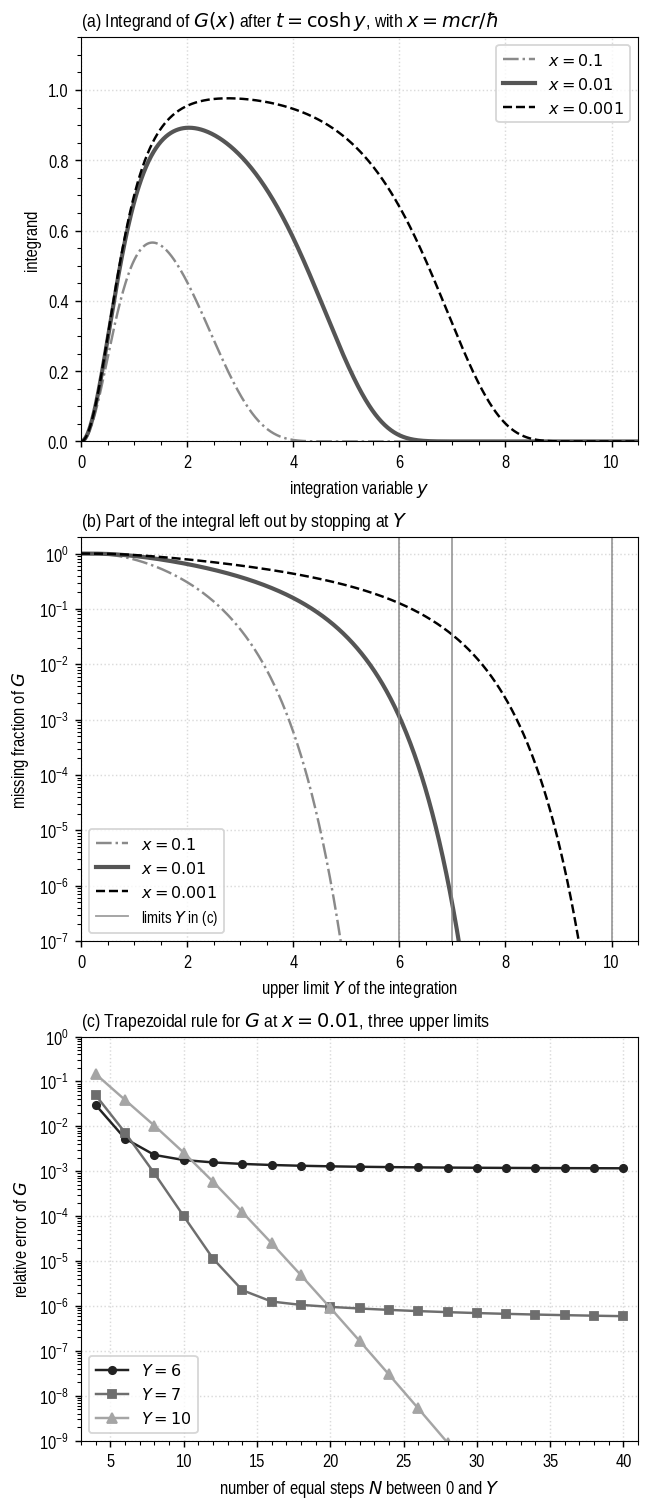

Vacuum polarization slightly strengthens an electron's attraction to a point nucleus. To lowest order, its dependence on distance $r$ requires the integral

$$G(x)=\int_0^\infty e^{-2x\cosh y}\tanh^2y\left(1+\frac{1}{2\cosh^2y}\right)dy,$$

with $x$ being $r$ in reduced Compton wavelengths.

**The range.** In (a), $\tanh^2y$ makes the common rise on the left. The exponential ends each curve once $2x\cosh y\approx xe^y$ exceeds 1. Dividing $x$ by 10 therefore shifts the right edge by $\ln10\approx2.3$.

**The floor.** Stopping at $Y$ discards a tail. Follow the line $Y=6$ in (b) up to the solid curve: that height is where the circles in (c) level off. More steps cannot recover an area that was never sampled.

**The descent.** Trapezoidal errors normally come from slopes at the ends. Here the integrand is even about $y=0$ and, for large enough $Y$, dead flat at the other end, so the error falls almost exponentially as the step $h=Y/N$ shrinks. Compare $h=1$ in (c): the squares' line at $N=7$ and the triangle at $N=10$ have the same height.

So $Y$ sets the attainable accuracy, and $h$ how closely you approach it. For $x=0.001$, keeping the floor of $Y=7$ takes $Y\approx9.3$ and, at equal $h$, only a third more steps.